# Chern numbers of a gapped Dirac phonon: kagome springs in an effective field

Two perturbations open a gap at the Dirac points of the kagome spring lattice. Unequal springs break inversion, and a velocity-dependent coupling breaks time reversal. This page derives the Chern number of the gap and the net number of one-way edge phonons in it.

## 1. Model and conventions

**Lattice.** The lattice vectors are $\mathbf a_1=a(1,0)$ and $\mathbf a_2=a(\tfrac12,\tfrac{\sqrt3}{2})$. Sites 1, 2, 3 of a cell sit at $0$, $\mathbf a_1/2$, $\mathbf a_2/2$ and form an "up" triangle, numbered counterclockwise. Every site also belongs to one "down" triangle, whose sites 1, 2, 3 also run counterclockwise.

**Forces.** Each site has mass $m$ and one out-of-plane displacement $u_i$. The potential energy is

$$V=\tfrac12\sum_{\langle ij\rangle}k_{ij}(u_i-u_j)^2+\tfrac12\kappa\sum_i u_i^2 ,$$

with $k_{ij}=k(1-\delta)$ in up triangles and $k(1+\delta)$ in down triangles, where $k>0$, $|\delta|<1$ and $\kappa>0$. The last term ties each site to a substrate.

**Effective field.** The field enters as

$$L_G=\tfrac12\sum_{ij}A_{ij}\dot u_iu_j,\qquad A_{ij}=-A_{ji}.$$

Here $A_{ij}=+g$ if $j$ follows $i$ counterclockwise around their common triangle, $-g$ if it precedes $i$, and zero for other pairs. Reversing the field means $g\to-g$. The Euler–Lagrange equation is

$$m\ddot u_i=-\frac{\partial V}{\partial u_i}-\sum_jA_{ij}\dot u_j .$$

The field force does no work, since $\sum_{ij}\dot u_iA_{ij}\dot u_j=0$.

**Bloch waves.** Take $u_i(\mathbf R,t)=u_i\,e^{i\mathbf k\cdot\mathbf R-i\omega t}$, with the phase set by the cell vector $\mathbf R$. All matrices are then periodic in $\mathbf k$. With $\gamma=g/m$,

$$\omega^2u=[D(\mathbf k)+\omega B(\mathbf k)]\,u. \tag{1}$$

Define $\alpha_1=\mathbf k\cdot\mathbf a_1$, $\alpha_2=\mathbf k\cdot(\mathbf a_2-\mathbf a_1)$, $\alpha_3=-\mathbf k\cdot\mathbf a_2$ and $f_j=e^{-i\alpha_j}$. The angles sum to zero, so $f_1f_2f_3=1$. Counting the neighbours of each site gives, with cyclic indices,

$$D_{jj}=\frac{\kappa+4k}{m},\quad D_{j,j+1}=-\frac km[(1-\delta)+(1+\delta)f_j],\quad B_{j,j+1}=-i\gamma(1+f_j).$$

The remaining elements follow from Hermiticity, and $B_{jj}=0$.

**Berry convention.** For a normalised state, $\mathcal A=i\langle u|\nabla_{\mathbf k}u\rangle$, $\Omega=\partial_x\mathcal A_y-\partial_y\mathcal A_x$ and $C=\frac1{2\pi}\int\Omega\,d^2k$ over the Brillouin zone.

## 2. Reduction to a Hermitian matrix at one frequency

Equation (1) contains $\omega$ on both sides. Since $\kappa>0$, $D$ is positive definite and has a smooth positive square root. The vector $(D^{1/2}u,\ \omega u)$ then obeys an ordinary eigenvalue problem with eigenvalue $\omega$:

$$\mathcal H=\begin{pmatrix}0&D^{1/2}\\D^{1/2}&B\end{pmatrix}.$$

The gap Chern number at a frequency $\omega_0>0$ is the total Chern number of all bands of $\mathcal H$ below $\omega_0$. Completing the square gives

$$\mathcal H-\omega_0=T^\dagger\begin{pmatrix}-\omega_0&0\\0&(W-\omega_0^2)/\omega_0\end{pmatrix}T,\qquad T=\begin{pmatrix}1&-D^{1/2}/\omega_0\\0&1\end{pmatrix}, \tag{2}$$

$$W(\mathbf k)=D(\mathbf k)+\omega_0B(\mathbf k).$$

Multiply the off-diagonal block of $T$ by a number that runs from 1 to 0. $T$ stays invertible, so no eigenvalue of the product crosses zero if $W-\omega_0^2$ is invertible. The Chern number of the negative subspace is therefore unchanged. The block $-\omega_0$ contributes three constant states with zero Chern number. Hence:

> The gap Chern number at $\omega_0$ is the Chern number of the eigenstates of $W(\mathbf k)$ with eigenvalue below $\omega_0^2$.

The negative-frequency bands add nothing to it. Indeed $\det\mathcal H=-\det D\neq0$ for every $g$, so $g$ can be taken to zero without a band crossing $\omega=0$. There the negative subspace consists of the vectors $(x,-x)$, which is the same space at each $\mathbf k$.

## 3. The two valleys

Let $w=e^{2\pi i/3}$. At the valleys $\mathbf K_\tau=\tau(4\pi/3a,0)$, with $\tau=\pm1$, all three phases are equal: $f_j=w^\tau$. $D$ and $B$ are then circulant and share the eigenvectors

$$e_l=\tfrac1{\sqrt3}(1,w^l,w^{2l}),\qquad l=0,\pm1 .$$

A Hermitian circulant matrix with diagonal $d$ and elements $c$ at positions $(j,j+1)$ has eigenvalues $d+2\,\mathrm{Re}(c\,w^l)$. This gives

| state | eigenvalue of $D$ | eigenvalue of $B$ |
|---|---|---|
| $e_0$ | $[\kappa+3k(1+\delta)]/m$ | $+\tau\sqrt3\,\gamma$ |
| $e_{-\tau}$ | $[\kappa+3k(1-\delta)]/m$ | $-\tau\sqrt3\,\gamma$ |
| $e_{\tau}$ | $(\kappa+6k)/m$ | $0$ |

Without perturbations the first two states are degenerate. Choose the frequency of this degeneracy as the reference:

$$\omega_0^2=\frac{\kappa+3k}{m}.$$

In the basis $(e_0,e_{-\tau})$ the matrix $W-\omega_0^2$ equals $M_\tau\sigma_z$, with

$$M_\tau=m_I+\tau m_T,\qquad m_I=\frac{3k\delta}{m},\qquad m_T=\sqrt3\,\gamma\,\omega_0. \tag{3}$$

These "masses" have the dimension of a squared frequency. The inversion-breaking mass has the same sign in both valleys, and the time-reversal-breaking mass has opposite signs.

**Terms linear in momentum.** Put $\mathbf k=\mathbf K_\tau+\mathbf q$, with $q_x=q\cos\varphi$ and $q_y=q\sin\varphi$. The changes of the angles are

$$\delta\alpha_j=aq\cos\!\left(\varphi-\tfrac{2\pi(j-1)}3\right),\qquad j=1,2,3.$$

To first order in $q$ at $\delta=\gamma=0$, the off-diagonal elements change by $\delta D_{j,j+1}=i(k/m)w^\tau\delta\alpha_j$. Diagonal elements in the basis $(e_0,e_{-\tau})$ are proportional to $\sum_j\delta\alpha_j=0$. The coupling is

$$\langle e_0|\delta D|e_{-\tau}\rangle=\frac{ik}{3m}(1-w^{-\tau})\sum_{j=1}^3\delta\alpha_j\,w^{-\tau(j-1)} .$$

Writing the cosine as two exponentials leaves one nonvanishing sum, $\tfrac{3a}2(q_x-i\tau q_y)$. Also $1-w^{-\tau}=\sqrt3\,e^{i\tau\pi/6}$. Therefore

$$\langle e_0|\delta D|e_{-\tau}\rangle=i e^{i\tau\pi/6}\,v\,(q_x-i\tau q_y),\qquad v=\frac{\sqrt3\,ka}{2m}.$$

Since $q_x-i\tau q_y=\tau(\tau q_x-iq_y)$, a constant phase of $e_{-\tau}$ absorbs the factor $ie^{i\tau\pi/6}\tau$. To first order jointly in $q$, $\delta$ and $\gamma$,

$$\boxed{H_\tau=v(\tau q_x\sigma_x+q_y\sigma_y)+(m_I+\tau m_T)\sigma_z} \tag{4}$$

acts on the doublet, and its eigenvalues are those of $W-\omega_0^2$. The third state lies $3k/m$ higher, so its coupling enters at second order. The two momentum terms take $\sigma_x$ and $\sigma_y$, which leaves $\sigma_z$ for the mass. The constant $v$ is a slope of $\omega^2$, not of $\omega$.

## 4. Berry flux of one valley

Write $H_\tau=\mathbf h\cdot\boldsymbol\sigma$ with polar angle $\theta$ and azimuth $\varphi_h$ of $\mathbf h$. Its lower state is

$$u_-=\begin{pmatrix}-\sin(\theta/2)\,e^{-i\varphi_h}\\ \cos(\theta/2)\end{pmatrix}.$$

Going once around the valley, $\varphi_h$ turns by $2\pi\tau$, with $d\varphi_h=\tau\,d\varphi$. Hence

$$i\langle u_-|\partial_\varphi u_-\rangle=\tau\sin^2\frac\theta2=\frac\tau2(1-\cos\theta),\qquad \cos\theta=\frac{M_\tau}{\sqrt{M_\tau^2+v^2q^2}},$$

while the radial component $i\langle u_-|\partial_qu_-\rangle$ vanishes. The curvature is the $q$-derivative of the angular component divided by $q$:

$$\Omega_\tau(q)=\frac{\tau v^2M_\tau}{2(M_\tau^2+v^2q^2)^{3/2}}. \tag{5}$$

Integration over a disc of radius $Q$ gives

$$\frac1{2\pi}\int_{q<Q}\Omega_\tau\,d^2q=\frac\tau2\,\mathrm{sgn}(M_\tau)\left[1-\frac{|M_\tau|}{\sqrt{M_\tau^2+v^2Q^2}}\right]. \tag{6}$$

For $|M_\tau|/vQ\to0$ this tends to $\tfrac12\tau\,\mathrm{sgn}(M_\tau)$.

## 5. Where the gap stays open

The valley result yields a Chern number if $\omega_0^2$ is not an eigenvalue of $W(\mathbf k)$ anywhere in the zone. Use the dimensionless matrix $N=(m/k)(W-\omega_0^2)$ and the field strength

$$\beta=\frac{m\gamma\omega_0}{k}.$$

Then $N_{jj}=1$ and $N_{j,j+1}=-[(1-\delta+i\beta)+(1+\delta+i\beta)f_j]$. With $c=\sum_j\cos\alpha_j$ and $s=\sum_j\sin\alpha_j$, expansion of the determinant and use of $f_1f_2f_3=1$ give

$$\det N=-9-18\delta^2+6\beta^2-2c\,(3-3\delta^2-5\beta^2)+12\beta\delta\,s. \tag{7}$$

This is a linear function of the point $z=\sum_jf_j=c-is$ in the complex plane, plus a constant. The allowed points are bounded by

$$3+2c=\left|1+e^{i\mathbf k\cdot\mathbf a_1}+e^{i\mathbf k\cdot\mathbf a_2}\right|^2\ge0,$$

so $\mathrm{Re}\,z\ge-\tfrac32$. The phases $wf_j$ and $w^2f_j$ also have product 1, so the same bound holds for $wz$ and $w^2z$. The three bounds confine $z$ to the triangle with corners $3$, $3w$ and $3w^2$. These corners are reached at $\Gamma$ ($\mathbf k=0$), $\mathbf K_+$ and $\mathbf K_-$.

A linear function on a triangle takes its largest value at a corner. The corner values are

$$\det N(\Gamma)=-27+36\beta^2,\qquad \det N(\mathbf K_\tau)=-3(3\delta+\tau\sqrt3\,\beta)^2=-3\left(\frac{mM_\tau}{k}\right)^2 .$$

Thus $\det N<0$ throughout the zone if

$$|\beta|<\frac{\sqrt3}2\qquad\text{and}\qquad |m_T|\ne|m_I|. \tag{8}$$

A negative determinant means one or three negative eigenvalues. Three are excluded by $\mathrm{tr}\,N=3>0$. Under (8), one band of $W$ therefore lies below $\omega_0^2$, and no bulk phonon has the frequency $\omega_0$.

## 6. Sum over the zone

The lines $m_I=\pm m_T$ cut the strip $|\beta|<\sqrt3/2$, $|\delta|<1$ into four sectors. Multiplying $\delta$ and $\beta$ by a common factor $\epsilon\in(0,1]$ stays inside a sector. The gap stays open, so $C$ does not change, and it can be evaluated for $\epsilon\to0$. In this scaling $W$ is treated as a matrix family in $\delta$ and $\beta$.

Split the zone into discs of radius $Q$ around the valleys and the remainder.

1. **Remainder.** At $\delta=\beta=0$, equation (7) becomes $\det N=-3(3+2c)$, which vanishes at the two valleys and nowhere else, because three unit phasors sum to zero at relative angles $\pm2\pi/3$. The lowest state is therefore nondegenerate in the remainder, and its curvature tends to the unperturbed one. There $W(-\mathbf k)=W(\mathbf k)^*$, so $\Omega(-\mathbf k)=-\Omega(\mathbf k)$. The remainder is symmetric under $\mathbf k\to-\mathbf k$, and its flux tends to zero.
2. **Discs.** The terms missing from (4) are of second order in $q$ and $\epsilon$ together, while $|\mathbf h|$ is of first order. Their effect on the flux vanishes when first $\epsilon$ and then $Q$ goes to zero. Equation (6) leaves $\tfrac12\tau\,\mathrm{sgn}(M_\tau)$ per valley.

Adding both valleys gives

$$\boxed{C=\tfrac12\left[\mathrm{sgn}(m_I+m_T)-\mathrm{sgn}(m_I-m_T)\right]} \tag{9}$$

for all parameters that satisfy (8). Explicitly,

$$C=\begin{cases}\mathrm{sgn}(m_T),&|m_T|>|m_I|,\\0,&|m_T|<|m_I|.\end{cases}$$

By Section 2, this is also the Chern number of the lowest positive-frequency phonon branch.

**Edge phonons.** Consider a straight edge towards a region with no modes at $\omega_0$ and zero Chern number. By the bulk–edge correspondence for Hermitian lattice problems with short-range matrices, the edge branches crossing $\omega_0$ in one direction outnumber those crossing in the other by $|C|$. A net one-way edge phonon therefore requires $|m_T|>|m_I|$. Reversing the field changes the sign of $C$ and with it the direction. For $|m_T|<|m_I|$ the net number is zero, which does not exclude pairs of opposite edge branches.

## 7. Frequencies at the valleys

At $\mathbf K_\tau$, equation (1) separates into one quadratic equation per state. The positive roots of the doublet are

$$\omega_{e_0}=\frac{\tau\sqrt3\gamma}2+\sqrt{\frac{3\gamma^2}4+\omega_0^2+m_I},\qquad
\omega_{e_{-\tau}}=-\frac{\tau\sqrt3\gamma}2+\sqrt{\frac{3\gamma^2}4+\omega_0^2-m_I}. \tag{10}$$

Let $\Delta_\tau=\omega_{e_0}-\omega_{e_{-\tau}}$. At $\omega=\omega_0$ the two quadratics $\omega^2-D_l-\omega B_l$ have the values $-M_\tau$ and $+M_\tau$. Each has one positive root and is negative between zero and that root. For $M_\tau>0$ the first root therefore lies above $\omega_0$ and the second below, and for $M_\tau<0$ the order is reversed. Hence $\Delta_\tau$ has the sign of $M_\tau$, and a change of that sign marks a band inversion at the valley.

## 8. Numerical illustration

Take a model kagome lattice with assumed parameters: $m=$ 50 amu, $k=$ 20 N/m, $\kappa=$ 10 N/m and $\delta=$ 0.02. The reference frequency and the inversion-breaking mass are

$$\omega_0=2.90 × 10¹³\ \mathrm{s^{-1}},\qquad m_I=1.45 × 10²⁵\ \mathrm{s^{-2}} .$$

Setting $m_T=m_I$ in (3) gives the critical field coupling

$$\gamma_c=\frac{m_I}{\sqrt3\,\omega_0}=2.87 × 10¹¹\ \mathrm{s^{-1}} .$$

Compare two assumed couplings, one on each side of $\gamma_c$:

| quantity | weak field | strong field |
|---|---|---|
| $\gamma$ (s⁻¹) | 2 × 10¹¹ | 6 × 10¹¹ |
| $\beta$ | 0.0241 | 0.0723 |
| $m_T/m_I$ | 0.696 | 2.09 |
| $\hbar\Delta_+$ (meV) | 0.556 | 1.01 |
| $\hbar\Delta_-$ (meV) | 0.0996 | −0.356 |
| $C$ | 0 | 1 |

Both values of $\beta$ lie below $\sqrt3/2$, so $\omega_0$ is in a gap throughout the zone in each case. In the weak field both valleys have $\Delta_\tau>0$, and their half-integer contributions cancel. In the strong field $\Delta_-$ is negative: the valley $\mathbf K_-$ has inverted, and the contributions add to $C=1$. At the frequency $\omega_0$, an edge of this model lattice then carries a net one-way phonon branch.

While the splitting $\hbar\Delta_+$ grows with the field coupling $\gamma$, $\hbar\Delta_-$ falls and changes sign at $\gamma_c$. Both are plotted from (10) with $m=$ 50 amu, $k=$ 20 N/m, $\kappa=$ 10 N/m and $\delta=$ 0.02 held fixed. The zero of $\hbar\Delta_-$ separates $C=0$ on the left from $C=1$ on the right, while the valley $\mathbf K_+$ keeps its order throughout.

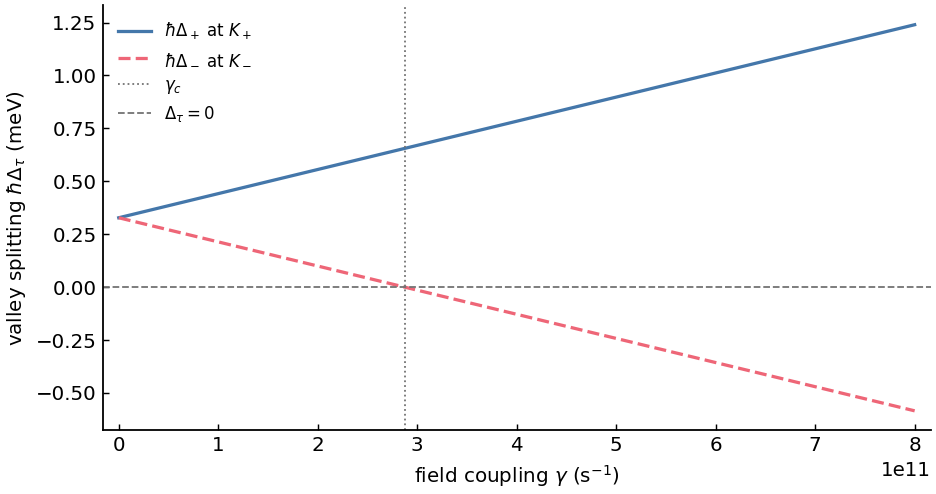

